# Linear and cubic convergence in shifted inverse iteration

We computed one eigenvalue, 0.1308, of a symmetric 6 × 6 matrix $A$ by shifted inverse iteration. Each step solves $(A-\sigma)w=v$ for the current unit vector $v$ and normalises $w$ to give the next one. The shift $\sigma$ was either held at 0.09 or, after a common first step, reset each time to the Rayleigh quotient $\lambda=v^{T}Av$. The quotients soon become indistinguishable on a linear scale (Fig. 1a), whereas the residuals separate the two methods (Fig. 1b).

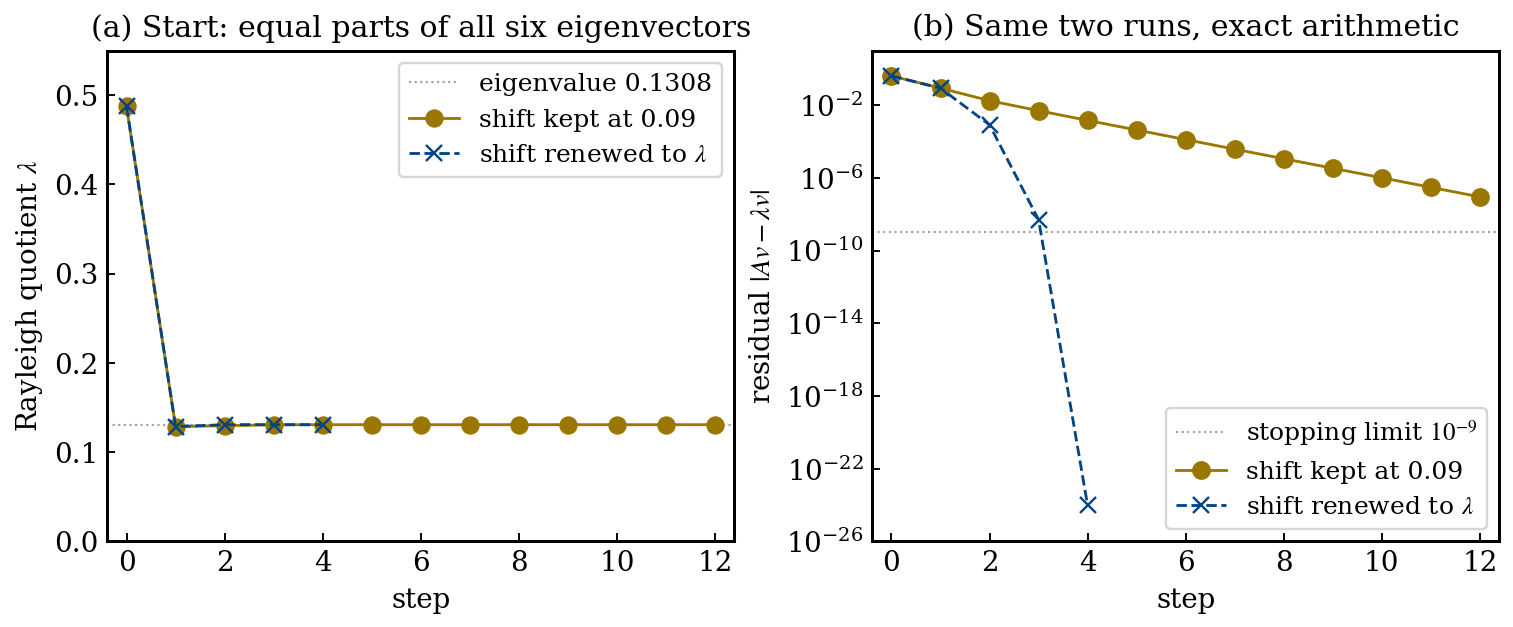

**Figure 1.** Shifted inverse iteration with a fixed shift (olive circles) and a renewed shift (blue crosses), started from equal parts of all six eigenvectors. (a) Rayleigh quotient; the dotted line marks the eigenvalue. (b) Residual $|Av-\lambda v|$ on a logarithmic scale; the dotted line marks the stopping limit. Exact arithmetic is assumed; ordinary double precision would level off far above the lowest cross.

With a fixed shift, the late circles in Fig. 1b follow a straight line. Its slope is set by the eigenvalues: relative to the wanted eigenvector, each step multiplies an unwanted component by the ratio of their distances from the shift, wanted over unwanted. The slowest component to fade belongs to the eigenvalue −0.0466, which lies 0.1366 from the shift, so the predicted factor is $0.0408/0.1366=0.299$, or 0.52 decades per step. The drop between the circles at steps 4 and 12 tests this directly. The last circle is still about two decades above the stopping limit, so four more steps are needed. The same rule predicts the gain from a better shift. At $\sigma=0.12$ the nearest competitor is still −0.0466, and the factor becomes $0.0108/0.1666=0.065$, or 1.19 decades per step. Seven decades on the straight part of the curve would then take six steps instead of fourteen.

Renewing the shift makes the factor itself shrink. If the vector is wrong by a small amount $\varepsilon$, the Rayleigh quotient is wrong only by order $\varepsilon^2$; the next solve multiplies the error by a factor of that order, leaving $\varepsilon^3$. On the logarithmic axis, cubing means tripling the exponent. Tripling the exponent read at step 2 and comparing it with the cross at step 3, then repeating this from step 3 to step 4, leaves an offset of about one decade each time. For this run, therefore, $r_{k+1}\approx 10\,r_k^3$ from step 2 onwards, where $r_k$ is the residual after step $k$. The prefactor depends on the eigenvalue spacings and on the mixture of remaining errors; the exponent 3 carries over to other symmetric matrices. With a similar prefactor, a residual of $10^{-5}$ would fall to about $10^{-14}$ in a single step.